Dear colleague,

In the model set out below, your n-type GaN layer depletes through its whole thickness before its lateral junction reaches the critical field. I first give you a calculation that is **wrong** and says the opposite, because it quotes one RESURF (reduced surface field) dose for all semiconductors. I then show the symptom that exposes it, locate the faulty line, derive the proper criterion and work out the size of the error.

## The structure and the premises

An n layer of donor density $N$ and thickness $t$ lies on a p-type buffer of acceptor density $P$. At one end the layer meets a p⁺ region that runs through its whole thickness and is grounded together with the buffer. At the other end an n⁺ contact is held at a voltage $V>0$. The same reverse bias therefore acts on a *vertical* junction, between layer and buffer, and on a *lateral* junction, between layer and p⁺ region. The dose is the number of donors per unit area, $D=Nt$.

We want the largest dose for which the vertical depletion region reaches the top of the layer no later than the peak field of the lateral junction reaches the critical field $E_c$. The premises are these:

- The junctions are abrupt and the dopings uniform. A depleted region carries the charge density $+qN$ or $-qP$, with $q$ the elementary charge, and undepleted material is neutral and free of field. The model contains no polarization, surface or trap charge.
- Each junction is a planar, one-dimensional problem of its own, and the two share no charge. The lateral junction is one-sided, meaning that the voltage drop on its p⁺ side is set to zero.
- The buffer is thicker than its depleted depth, and the n layer is longer than the lateral depletion width.
- Built-in potentials are set to zero.
- The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ and the critical field $E_c$ are constants, independent of direction and doping.

For $\varepsilon_r$ I take 10.4, the compiled static dielectric constant of GaN along the c axis (Ioffe Institute), and I assume it for both directions. The critical field is an assumed model parameter, $E_c$ = 3 × 10⁶ V/cm. For your structure I assume $N$ = 10¹⁷ cm⁻³, $P$ = 2 × 10¹⁶ cm⁻³ and $t$ = 500 nm. All the numbers below belong to this model and scale with these assumptions.

## The wrong attempt

**This argument is wrong, and so is its conclusion.**

**W1.** To deplete the layer, the vertical junction has to uncover a charge $qNt$ per unit area. At given dopings a thicker layer needs a higher bias, so the requirement is an upper limit on the dose, $Nt\le D_{\max}$.

**W2.** The limit is a constant of the RESURF principle, the same for all semiconductors. We may therefore insert a quoted figure, assumed here to be $D_{\max}=D_0$ = 10¹² cm⁻².

**W3.** The thickest admissible layer is then $t_0=D_0/N$ = 100 nm.

**W4.** Your layer has a dose of 5.00 × 10¹² cm⁻², which is 5.0 times the limit. Its lateral junction reaches $E_c$ while a neutral channel still remains, and the layer must be thinned to 100 nm. **(Wrong.)**

## The symptom

At the true limit two events coincide: the layer becomes fully depleted at the same voltage at which the lateral junction reaches $E_c$. If W3 were right, these two voltages would agree for a layer of thickness $t_0$. We can find each from Gauss's law and the area of a triangle, since the field varies linearly in a uniformly charged region.

Take the vertical junction first. With the dose $D_0$ depleted, its peak field is $qD_0/\varepsilon$ = 1.74 × 10⁵ V/cm. The buffer supplies an equal and opposite charge from a depth $D_0/P$ = 500 nm. The field profile is a triangle with that peak and a base of 600 nm, and its area is 5.22 V.

Now take the lateral junction. Its peak field equals $E_c$ when its depletion width is $\varepsilon E_c/(qN)$ = 1.72 µm. The area of this triangle is 259 V.

The two voltages that should agree differ by a factor of 49.5. When the supposedly limiting layer becomes fully depleted, the lateral peak field is 4.26 × 10⁵ V/cm, or 14.2 percent of the critical field. The layer of W3 is thus well inside the limit that it was meant to mark.

You can see the same defect without numbers. The question was when a field reaches $E_c$, yet the answer $t_0=D_0/N$ does not contain $E_c$. If we let $E_c$ decrease toward zero, the voltage at which the lateral junction reaches it also goes to zero, while the voltage needed to deplete a fixed dose stays the same. Any fixed positive dose therefore violates the requirement for a small enough $E_c$, and no single dose can be the limit for all critical fields.

## The faulty line

The fault is in W2. Line W1 is sound, and W3 and W4 follow from W2 by arithmetic. Gauss's law converts a field into a number of charges per unit area through the factor $\varepsilon/q$, so the dose that corresponds to the critical field is

$$
D_c=\frac{\varepsilon E_c}{q}.
$$

This scale contains two properties of the semiconductor, and in our model it is 1.72 × 10¹³ cm⁻². Line W2 discards both properties. It also discards the buffer doping, which decides how much of the applied voltage is spent in depleting the buffer.

## The mended derivation

**The vertical junction.** Let $z$ point downward, with $z=0$ at the junction, so that the layer occupies $-t<z<0$. Let the depletion region extend a distance $x_n\le t$ into the layer and $x_p$ into the buffer. Poisson's equation is $dE_z/dz=\rho/\varepsilon$, with $\rho$ the charge density. With zero field at both depletion edges it gives

$$
E_z=\begin{cases}
\dfrac{qN}{\varepsilon}\,(z+x_n), & -x_n\le z\le 0,\\
\dfrac{qP}{\varepsilon}\,(x_p-z), & 0\le z\le x_p.
\end{cases}
$$

The field is continuous at $z=0$, where it takes its peak value $E_v$. Hence

$$
E_v=\frac{qNx_n}{\varepsilon}=\frac{qPx_p}{\varepsilon},\qquad x_p=\frac{N}{P}\,x_n. \tag{1}
$$

The voltage is the integral of the field over both sides:

$$
V=\frac{qNx_n^2}{2\varepsilon}+\frac{qPx_p^2}{2\varepsilon}
=\frac{qNx_n^2}{2\varepsilon}\,\frac{P+N}{P}. \tag{2}
$$

The n layer thus takes the fraction $P/(P+N)$ of the voltage, and the buffer takes the rest. Setting $x_n=t$ gives the voltage of full depletion,

$$
V_d=\frac{qNt^2}{2\varepsilon}\,\frac{P+N}{P}. \tag{3}
$$

**The lateral junction.** Let $x$ run from the p⁺ boundary into the layer, and let $x_L$ be the depletion width. The field is $E_x=-qN(x_L-x)/\varepsilon$, and its peak magnitude, at $x=0$, is $E_L=qNx_L/\varepsilon$. The whole voltage falls in the n layer, so

$$
V=-\int_0^{x_L}E_x\,dx=\frac{qNx_L^2}{2\varepsilon}=\frac{\varepsilon E_L^2}{2qN}. \tag{4}
$$

The peak field therefore reaches $E_c$ at the voltage

$$
V_c=\frac{\varepsilon E_c^2}{2qN}. \tag{5}
$$

**The order of the two events.** Our requirement is $V_d\le V_c$. Insert (3) and (5) and multiply both sides by $2\varepsilon N/q$:

$$
(Nt)^2\,\frac{P+N}{P}\le\left(\frac{\varepsilon E_c}{q}\right)^2 .
$$

All the quantities are positive, so we may take the square root:

$$
\boxed{\,Nt\le D_{\max}=\frac{\varepsilon E_c}{q}\sqrt{\frac{P}{P+N}}\,} \tag{6}
$$

This replaces W2. The limit rises steadily with $P$: it equals $D_c/\sqrt2$ for $P=N$ and tends to $D_c$ as $P/N\to\infty$. If you give both junctions the same built-in potential, $V$ in (2) and (4) becomes the sum of that potential and the applied bias. Both applied voltages then shift equally, and (6) is unchanged.

We must still check that the vertical junction does not reach $E_c$ first. Equating (2) and (4) at a common voltage and using (1) gives

$$
E_v=E_L\sqrt{\frac{P}{P+N}}<E_L. \tag{7}
$$

Up to full depletion the vertical peak field is below the lateral one, so a layer that satisfies (6) keeps it below $E_c$. Since (2) requires $x_n\le t$, these statements concern biases up to $V_d$, and $V_c$ serves as a voltage of comparison for that range.

Finally, dividing (3) by (5) and using (4) gives, for any dose $D$,

$$
\frac{V_d}{V_c}=\left(\frac{D}{D_{\max}}\right)^2,\qquad
\frac{E_L(V_d)}{E_c}=\frac{D}{D_{\max}}. \tag{8}
$$

The mismatch of voltages in the symptom was therefore the square of the error in the dose.

## The size of the error

For your dopings the square root in (6) is 0.408. The limit is $D_{\max}$ = 7.04 × 10¹² cm⁻², and the thickest admissible layer is $t_{\max}=D_{\max}/N$ = 704 nm. **The quoted dose is too small by a factor of 7.04.** Equations (1), (3) and (8) give the following values at full depletion.

| Quantity | Wrong limit | Your layer | Limit (6) |
|---|---|---|---|
| Thickness (nm) | 100 | 500 | 704 |
| Dose (cm⁻²) | 10¹² | 5.00 × 10¹² | 7.04 × 10¹² |
| $V_d$ (V) | 5.22 | 130 | 259 |
| $E_L/E_c$ | 0.142 | 0.710 | 1 |
| Depleted buffer depth (µm) | 0.500 | 2.50 | 3.52 |

To see where the factor comes from, consider a reference model semiconductor with an assumed relative permittivity of 12 and with $P=N$. By (6), $D_0$ is its correct limit if its critical field is 2.13 × 10⁵ V/cm. Going from that reference to our GaN model multiplies the limit by 0.867 for the permittivity, by 14.1 for the critical field and by 0.577 for the doping ratio. The product is 7.04, and the critical field is the one factor of the three that raises the limit.

The error carries over into the resistance. For a uniform electron mobility $\mu$ and an electron density $N$, the unbiased layer has the sheet resistance $1/(q\mu Nt)$. At fixed $N$ and $\mu$, thinning your layer as W4 demands would multiply this resistance by 5.0. The thinned layer would have 7.04 times the sheet resistance of a layer at the true limit.

The sign of the error depends on the buffer. The next table keeps $N$, $\varepsilon$ and $E_c$ fixed and uses further assumed values of $P$. Its last column is the depth that the buffer must exceed for the premise of a thick buffer to hold at the limit.

| $P$ (cm⁻³) | $D_{\max}$ (cm⁻²) | $D_{\max}/D_0$ | $D_{\max}/P$ (µm) |
|---|---|---|---|
| 10¹⁴ | 5.45 × 10¹¹ | 0.545 | 54.5 |
| 10¹⁵ | 1.72 × 10¹² | 1.72 | 17.2 |
| 2 × 10¹⁶ | 7.04 × 10¹² | 7.04 | 3.52 |
| 10¹⁸ | 1.64 × 10¹³ | 16.4 | 0.164 |

Solving $D_{\max}=D_0$ for the buffer doping gives $P^*=ND_0^2/(D_c^2-D_0^2)$ = 3.38 × 10¹⁴ cm⁻³. Below this doping the quoted dose is too large, and a layer made to W3 would reach the lateral critical field before depleting. A single dose thus fails even within one semiconductor.

The true limit climbs as $\sqrt{P}$ for a lightly doped buffer, crosses the quoted dose $D_0$ only at $P^*$ and levels off toward $D_c$ once $P$ exceeds $N$. The curve is (6) on logarithmic axes, with $N$ = 10¹⁷ cm⁻³, $\varepsilon_r$ = 10.4 and $E_c$ = 3 × 10⁶ V/cm held fixed. Doses on or below it meet the criterion, as your layer's 5.00 × 10¹² cm⁻² does for any buffer doping above about 9.2 × 10¹⁵ cm⁻³.

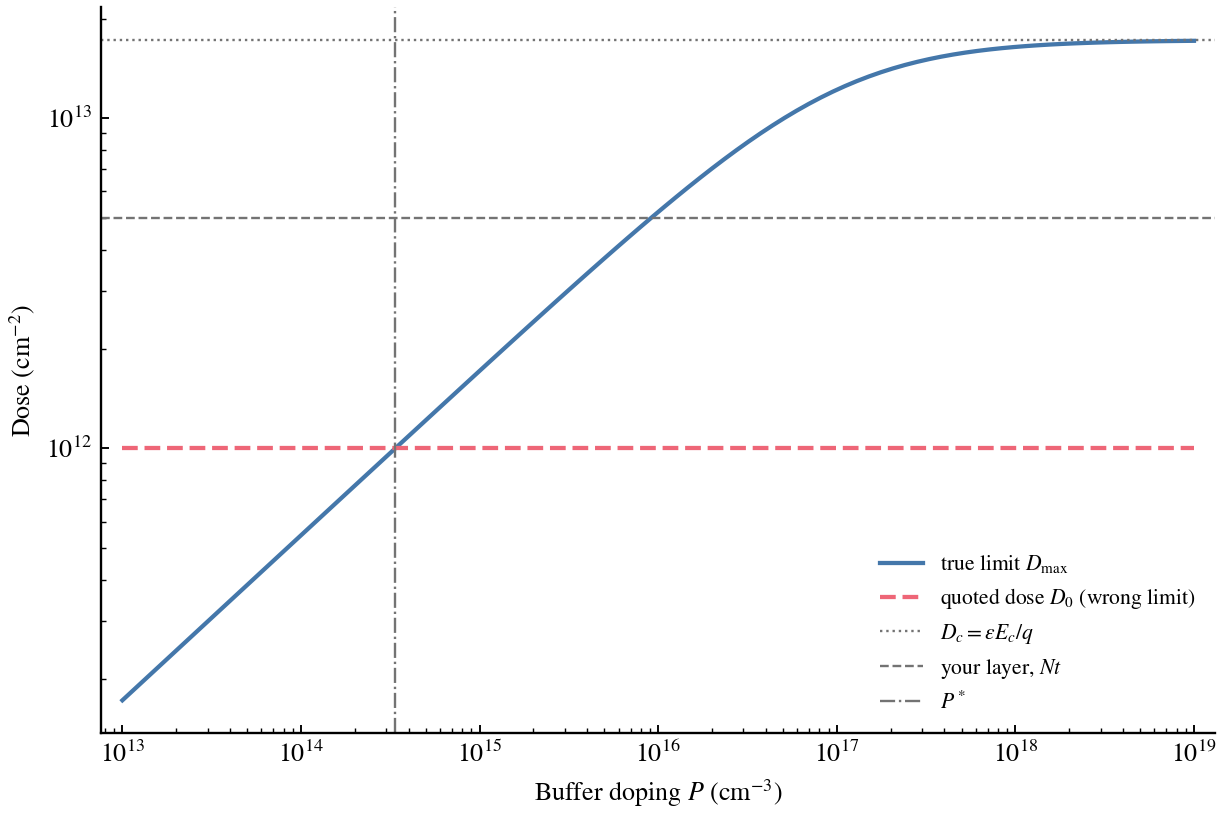

## What you can measure

You can obtain $V_d$ from a wide test strip of the layer that has no p⁺ region. Hold both of its n⁺ contacts at the reverse bias $V$ relative to the buffer, and measure the conductance with a small voltage between them. Equations (2) and (3) give $x_n=t\sqrt{V/V_d}$, so the sheet conductance of the remaining neutral channel is

$$
G=q\mu N(t-x_n)=q\mu Nt\left(1-\sqrt{\frac{V}{V_d}}\right),\qquad 0\le V\le V_d .
$$

A plot of $G$ against $\sqrt V$ is a straight line that reaches zero at $\sqrt{V_d}$, whatever the value of the constant mobility. For your layer the model puts this zero at $V_d$ = 130 V, below $V_c$ = 259 V. The layer is then fully depleted with the lateral field at 71.0 percent of $E_c$, so it meets the criterion at its present thickness.